A small sphere of a model polar crystal glows in the infrared mainly at one lattice resonance, $\omega_F=1.82\times10^{14}$ rad/s. The narrow-line formula puts all the emission there, so its power varies with temperature only through the thermal occupation $n=1/(e^{\hbar\omega_F/k_BT}-1)$. The full calculation integrates over all frequencies, for a sphere small enough to radiate as a single electric dipole. The damping rate $\gamma$ is the width of the resonance.

In panel (a), read each curve twice: just before the steep step, at $1.7$ on the frequency axis, and at the right-hand edge. The eye manages about $\pm0.05$.

| $T$ | Before the step | Right-hand edge |
|---|---|---|
| 80 K | 1.60 | 2.55 |
| 90 K | 0.55 | 1.50 |
| 300 K | 0.00 | 1.00 |

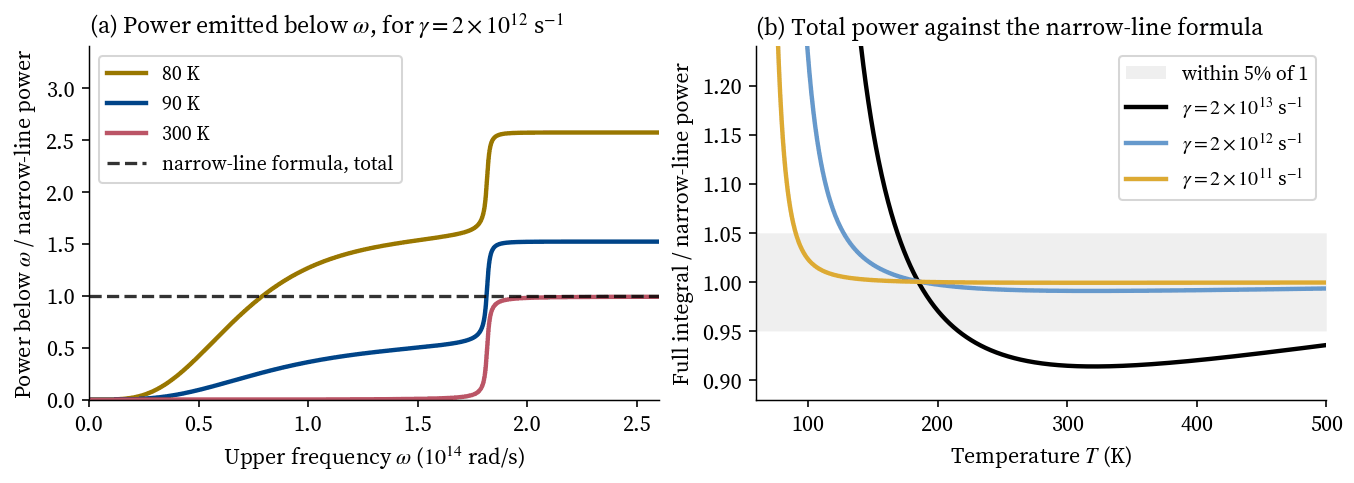

Subtract the columns. The three curves end at very different heights, yet their steps agree within the reading error, and each is close to 1. The formula therefore gets the resonance right even at 80 K. What it misses is the middle column: power from the weak absorption tail far below the resonance.

The same column shows how fast the two parts fade. Since $\hbar\omega_F/k_B=1388$ K, cooling from 90 to 80 K divides the resonance power by

$$e^{1388/80-1388/90}\approx6.9 .$$

The tail, measured in units of that shrinking power, grows by $1.60/0.55\approx2.9$. Its actual power therefore falls only by $6.9/2.9\approx2.4$. Low-frequency photons cost less thermal energy, so cooling suppresses them less.

Panel (b) turns this into a working range. Take 5% as good enough, which is the grey band:

- **$\gamma=2\times10^{12}$ s⁻¹**, about 1% of $\omega_F$: the formula serves from about 130 K to 500 K, the end of the plot.
- **$\gamma=2\times10^{11}$ s⁻¹**: it serves from about 90 K to 500 K. The tail's strength is proportional to $\gamma$, but a tenfold cut gains only some 40 K, because the resonance power drops so steeply on cooling.
- **$\gamma=2\times10^{13}$ s⁻¹**: follow the black curve into the band and out through its lower edge. Those two temperatures enclose a window only about 50 K wide.

Inside that window the black curve passes exactly through 1, but it is still falling steeply there. The agreement is a crossing between too much power and too little, and by 300 K the formula is off by more than 5% again. For the two narrower lines, by contrast, the curve stays in the band once it has entered, so there the formula can be trusted over the whole range and not just at one lucky temperature.